Dear colleague,

Nitrogen at 1 kPa fills a gap $d=$ 200 µm between a hot plate held at 410 K and a wafer held at 390 K. How do the temperature jump at the wafer and the heat flux through the gas respond if, one at a time,

- (a) the pressure is halved,
- (b) the gap is doubled,
- (c) the wafer's energy accommodation falls from an assumed 0.8 to 0.4, with the plate's staying at 0.8?

**The wall condition.** Let $n$ point from a wall into resting gas, and let $q=\kappa\,dT/dn$ be the heat flux into the wall. Following Maxwell, I extend the gas's interior velocity distribution to the wall. Its gradient term is odd in velocity, so the incident half carries $q/2$ and no extra molecules. Molecules cross at the rate $\Gamma=p/\sqrt{2\pi mkT}$, each carrying mean energy $\frac{\gamma+1}{2(\gamma-1)}kT$. If a fraction $a$ of the incident energy excess over full accommodation stays in the wall,

$$q=a\left[\Gamma k\,\frac{\gamma+1}{2(\gamma-1)}(T_{\rm gas}-T_{\rm wall})+\frac q2\right].$$

Insert $\kappa=\mu c_p/\mathrm{Pr}$, $c_p=\gamma k/[(\gamma-1)m]$ and the convention $\lambda=(\mu/p)\sqrt{\pi kT/2m}$:

$$T_{\rm gas}-T_{\rm wall}=\zeta\frac{dT}{dn},\qquad \zeta=\frac{2-a}{a}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}}.$$

**Across the gap.** With constant coefficients, taken at the mean wall temperature, the profile is linear. The two jumps and the drop across the gas add up to the imposed difference $\Delta$:

$$q=\frac{\kappa\Delta}{d+\zeta_w+\zeta_p},\qquad J_w=\frac{\zeta_w\Delta}{d+\zeta_w+\zeta_p},$$

where $w$ marks the wafer and $p$ the plate. The plate jump $J_p$, plate minus gas, has $\zeta_p$ in the numerator.

**Reasoning first.**

(a) At fixed $\mu$, halving $p$ doubles both $\zeta$. The flux falls, so $J_w$ rises by a factor below 2.

(b) Doubling $d$ leaves $\zeta$ alone. The flux and both jumps fall by one common factor, between 1/2 and 1.

(c) Poorer accommodation multiplies $\zeta_w$ by 2.67. The flux falls, so $J_w$ rises by less than that factor. The plate jump *falls*, because its $\zeta_p$ is unchanged while the gradient is smaller.

**Now the calculation.** The model gas has molecular mass 28 amu, rigid-rotor $\gamma=7/5$, and assumed values $\mu=$ 2 × 10⁻⁵ Pa s and $\mathrm{Pr}=$ 0.7, the same in all cases. Initially $\lambda=$ 8.64 µm and $\zeta_w=\zeta_p=$ 21.6 µm.

| Case | $J_w$ (K) | $J_p$ (K) | $q$ (W/m²) |
|---|---:|---:|---:|
| Initial | 1.78 | 1.78 | 2440 |
| (a) Half pressure | 3.02 | 3.02 | 2070 |
| (b) Double gap | 0.975 | 0.975 | 1340 |
| (c) Lower wafer $a$ | 4.13 | 1.55 | 2130 |

The wafer jump is multiplied by 1.70 in (a), 0.549 in (b) and 2.32 in (c); the flux by 0.849, 0.549 and 0.871. All three changes reduce the heat flux, but the jumps tell them apart: both rise in (a), both fall in (b), and in (c) the wafer's rises while the plate's falls.

How does each change show in the gas temperature at the two walls? The profiles of the four cases are drawn against the fraction of the gap crossed, with the wafer held at 390 K and the plate at 410 K, so the jumps are the distances between a profile's ends and the wall temperatures. Compared with the initial profile, both ends draw away from the walls in (a) and move closer to them in (b), while in (c) the wafer end lifts strongly and the plate end moves slightly closer to its wall.

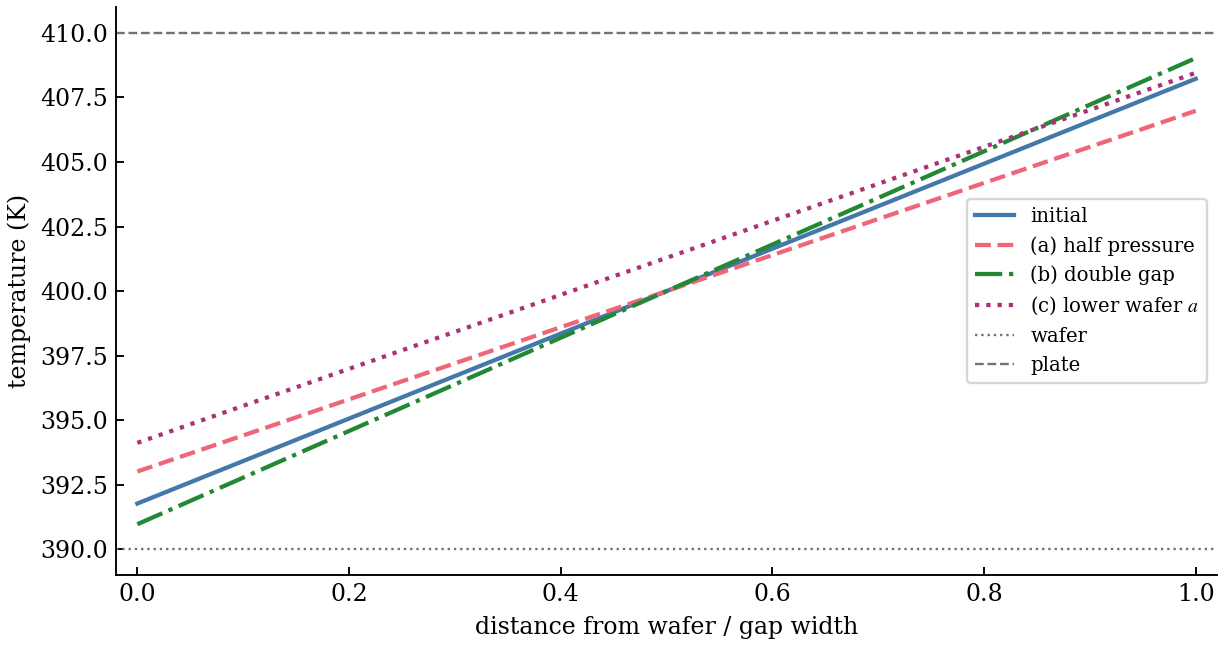

